# The $2\pi$ wall in an easy-axis field: what if the anisotropy has a second term?

A $2\pi$ wall separates two domains that both point along the field. Inside it the magnetisation makes one full turn, so the wall holds a strip of reversed magnetisation bounded by two $\pi$ walls. The standard formulas for its profile, energy and width assume that the anisotropy energy is $K_1\sin^2\theta$ and nothing more. This page adds the next term, $K_2\sin^4\theta$, and derives what it does to first order.

## Premises and conventions

- The magnetisation has constant magnitude $M_s$ and depends on one coordinate $x$, the wall normal.
- It rotates in the wall plane, which contains the easy axis $c$. There is then no component along $x$ and no volume magnetic charge.
- $\theta$ is the angle from $+c$. The uniform internal field $H>0$ points along $+c$.
- $\theta$ runs from $0$ at $x=-\infty$ to $2\pi$ at $x=+\infty$, with $\theta=\pi$ at $x=0$.
- $A$ is the exchange stiffness in the energy density $A\theta'^2$, where the prime means $d/dx$. We take $K_1>0$ and $K_2\ge 0$.

Three combinations do most of the work:

$$\Delta=\sqrt{A/K_1},\qquad h=\frac{\mu_0M_sH}{2K_1},\qquad \kappa=\frac{K_2}{K_1}.$$

Measured from the uniform state $\theta=0$, the energy per wall area is

$$\sigma=\int_{-\infty}^{\infty}\left[A\theta'^2+w(\theta)\right]dx,$$

$$w=K_1\left[\sin^2\theta+\kappa\sin^4\theta+2h(1-\cos\theta)\right].$$

## The result with $K_2=0$

The Euler–Lagrange equation is $A\theta''=\tfrac12\,dw/d\theta$. Multiply it by $2\theta'$ and integrate. Both $\theta'$ and $w$ vanish far from the wall, so the constant is zero and

$$A\theta'^2=w(\theta).$$

Now set $u=\cot(\theta/2)$. For $\kappa=0$ this turns the first integral into

$$\Delta\,u'=-\sqrt{h+(1+h)u^2}.$$

The root contains a quadratic in $u$, so the solution is a hyperbolic sine:

$$\cot\frac{\theta}{2}=-\sqrt{\frac{h}{1+h}}\;\sinh\!\left(\frac{\sqrt{1+h}\,x}{\Delta}\right).$$

The energy follows from $\sigma=2\int\sqrt{A\,w}\,d\theta$:

$$\sigma_0=8\sqrt{AK_1}\left[\sqrt{1+h}+h\,\mathrm{arcsinh}\frac{1}{\sqrt h}\right].$$

We define the separation $d$ as the distance between the planes $\theta=\pi/2$ and $\theta=3\pi/2$. There $u=\pm1$, which gives

$$d_0=\frac{2\Delta}{\sqrt{1+h}}\,\mathrm{arcsinh}\sqrt{\frac{1+h}{h}}\;\longrightarrow\;\Delta\ln\frac4h\qquad(h\to0).$$

## Where the assumption enters

The first integral $A\theta'^2=w$ holds for any $K_2\ge0$. The assumption enters one step later, when the equation for $u$ is solved. With $K_2$ kept, that equation reads

$$\Delta\,u'=-\sqrt{h+(1+h)u^2+\frac{4\kappa u^4}{(1+u^2)^2}}.$$

The quadratic is gone, and with it the hyperbolic sine. The extra term also shows which parts of the wall feel $K_2$:

- **Centre of the reversed strip, $u=0$.** The extra term vanishes. The slope stays at $\Delta\theta'=2\sqrt h$.
- **Outer tails, $|u|\to\infty$.** The extra term tends to the constant $4\kappa$, while the quadratic grows without bound. The decay length stays at $\Delta/\sqrt{1+h}$.
- **The $\pi$ walls, $u=\pm1$.** The extra term equals $\kappa$. The slope there rises to $\Delta\theta'=\sqrt{1+2h+\kappa}$.

So $K_2$ steepens the two $\pi$ walls and leaves the far tails with their old decay length.

## First correction to the energy

Use $p=\cos(\theta/2)$ as the variable. The energy density becomes $w=4K_1(1-p^2)\,Q$, with

$$Q(p)=p^2+h+4\kappa(1-p^2)p^4,$$

and the wall energy is a single integral:

$$\sigma=16\sqrt{AK_1}\int_0^1\sqrt{Q}\;dp.$$

This holds for every $\kappa\ge0$, with no need to know the profile. Expanding the root to first order in $\kappa$ gives

$$\sigma_1=32K_2\Delta\int_0^1\frac{p^4(1-p^2)}{\sqrt{p^2+h}}\,dp,$$

where $\kappa\sqrt{AK_1}=K_2\Delta$ was used. This equals $K_2\int\sin^4\theta\,dx$ taken over the old profile. The agreement is expected: the old profile makes the old energy stationary, so its change does not contribute at first order.

To do the integral, let $J_n=\int_0^1p^n(p^2+h)^{-1/2}dp$. Differentiating $p^{n-1}\sqrt{p^2+h}$ and integrating from 0 to 1 gives, for $n\ge2$,

$$nJ_n+(n-1)h\,J_{n-2}=\sqrt{1+h},\qquad J_0=\mathrm{arcsinh}\frac1{\sqrt h}.$$

Applying this up to $J_6$ and forming $J_4-J_6$ yields

$$\sigma_1=\frac{2K_2\Delta}{3}\left[\sqrt{1+h}\,(4-8h-15h^2)+3h^2(6+5h)\,\mathrm{arcsinh}\frac1{\sqrt h}\right].$$

As $h\to0$ this tends to $\tfrac83K_2\Delta$, which is $\tfrac43K_2\Delta$ for each $\pi$ wall.

## First correction to the separation

In the same variable, on the half of the wall with $x<0$, the first integral reads $dx=-\Delta\,dp/[(1-p^2)\sqrt Q]$. The plane $\theta=\pi/2$ lies at $p=1/\sqrt2$ and the centre at $p=0$, so

$$d=2\Delta\int_0^{1/\sqrt2}\frac{dp}{(1-p^2)\sqrt Q}.$$

Expanding in $\kappa$ cancels the factor $1-p^2$:

$$d_1=-4\kappa\Delta\int_0^{1/\sqrt2}\frac{p^4}{(p^2+h)^{3/2}}\,dp.$$

Writing $p^4=(p^2+h)^2-2h(p^2+h)+h^2$ splits this into three elementary integrals, with the sum

$$d_1=-\kappa\Delta\left[\frac{1+6h}{\sqrt{1+2h}}-6h\,\mathrm{arcsinh}\frac{1}{\sqrt{2h}}\right].$$

As $h\to0$ the bracket tends to 1. The weak-field separation is therefore, to first order in $\kappa$,

$$d\simeq\Delta\left(\ln\frac4h-\kappa\right).$$

### What this says about the repulsion

Widening the reversed strip by $\delta d$ costs the field energy $2\mu_0M_sH\,\delta d=4K_1h\,\delta d$ per area. In equilibrium, the repulsive pressure $P(d)$ between the two $\pi$ walls balances this cost. Solving the weak-field separation for $h$ gives

$$P(d)\simeq16K_1(1-\kappa)\,e^{-d/\Delta}.$$

The range of the repulsion is still $\Delta$. Its strength at a given distance falls by the fraction $\kappa$, so the same field pushes the walls closer together.

## A cross-check through the magnetic moment

The energy and the width can be tied together. Define a second width by the missing moment,

$$\ell=\frac12\int_{-\infty}^{\infty}(1-\cos\theta)\,dx,$$

so that the wall lowers the moment along the field by $2M_s\ell$ per area. Because $\sigma$ is stationary with respect to the profile, its derivative at fixed $A$, $K_1$ and $K_2$ comes from the explicit $h$ alone:

$$\frac{\partial\sigma}{\partial h}=4K_1\ell.$$

Differentiating $\sigma_0+\sigma_1$ gives

$$\ell\simeq2\Delta\,\mathrm{arcsinh}\frac1{\sqrt h}-\kappa\Delta\left[\left(1+\tfrac{15}{2}h\right)\sqrt{1+h}-\tfrac32h(4+5h)\,\mathrm{arcsinh}\frac1{\sqrt h}\right].$$

For $h\to0$ this too becomes $\Delta[\ln(4/h)-\kappa]$. The energy correction and the separation correction thus lead to the same shift, $-\kappa\Delta$.

## How large is it in bulk cobalt at 10 mT?

We use a model of bulk cobalt with $c$ as the easy axis and an internal field $\mu_0H$ of 10 mT along $c$. The material parameters are assumed, so the numbers below belong to the model:

| Assumed parameter | Value |
|---|---|
| $A$ | 2 × 10⁻¹¹ J/m |
| $K_1$ | 5 × 10⁵ J/m³ |
| $K_2$ | 10⁵ J/m³ |
| $M_s$ | 1.4 × 10⁶ A/m |

They give $\Delta$ = 6.32 nm, $h$ = 0.0140 and $\kappa$ = 0.200. The last column of the next table evaluates the integrals over $Q$ numerically, without expanding in $\kappa$; for the missing moment that integral is $\ell=2\Delta\int_0^1dp/\sqrt Q$.

| Quantity | $K_2=0$ | First order in $K_2$ | Full integral |
|---|---|---|---|
| $\sigma$ (mJ/m²) | 26.48 | 28.13 | 28.07 |
| $d$ (nm) | 35.65 | 34.56 | 34.66 |
| $\ell$ (nm) | 35.81 | 34.71 | 34.81 |

To first order, $K_2$ raises the wall energy by 6.25 percent and shortens the separation by 3.05 percent, or 1.09 nm.

Two comparisons show what these shifts mean for a calculation:

- **Energy.** The field raises $\sigma_0$ above its zero-field limit $8\sqrt{AK_1}$ by 1.18 mJ/m². The $K_2$ term adds 1.65 mJ/m², which is more. In this model, keeping the field terms in $\sigma$ while dropping $K_2$ discards the larger of the two contributions.

The plot below shows both contributions against the internal field, with $A$, $K_1$, $K_2$ and $M_s$ fixed at their assumed values, and adds the $K_2$ contribution from the full integral. The field contribution climbs steeply while the $K_2$ term changes little, and the first-order $K_2$ term is the larger of the two only below 14.8 mT. The full integral puts the $K_2$ contribution slightly below its first-order value.

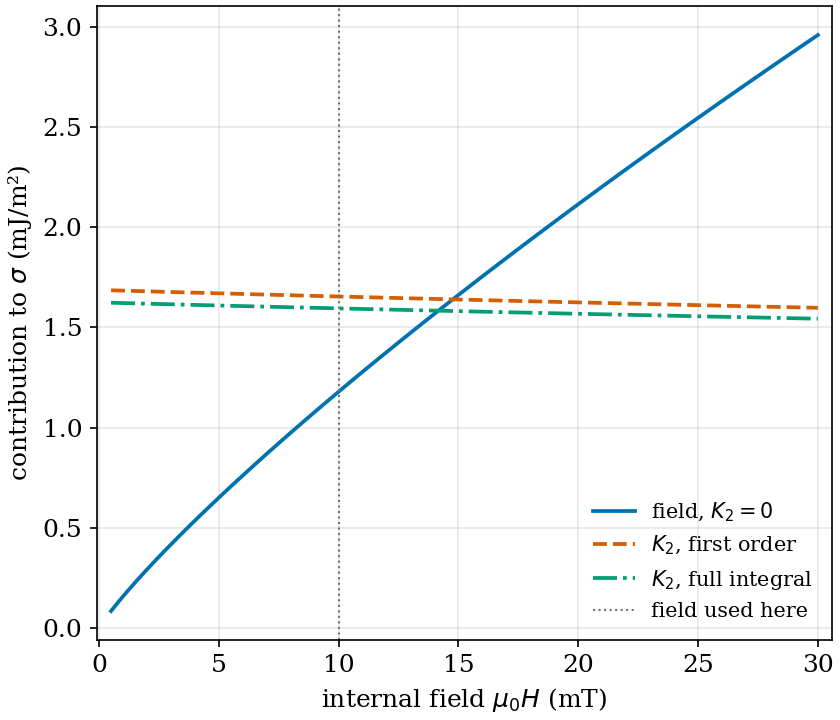

- **Separation.** Replacing $d_0$ by $\Delta\ln(4/h)$ changes it by 0.117 nm. That is less than the shift due to $K_2$, so a more careful treatment of $h$ alone does not remove the larger error.

The direction of the remaining error is also known. At each $p$, $\sqrt Q$ is a concave function of $\kappa$ and lies below its tangent at $\kappa=0$. The first-order energy is therefore an upper bound on the full integral. In the same way $1/\sqrt Q$ is convex, so the first-order values of $d$ and $\ell$ are lower bounds. In the model, first order overstates the energy shift by 3.7 percent of its full value and the shift in $d$ by 9.8 percent.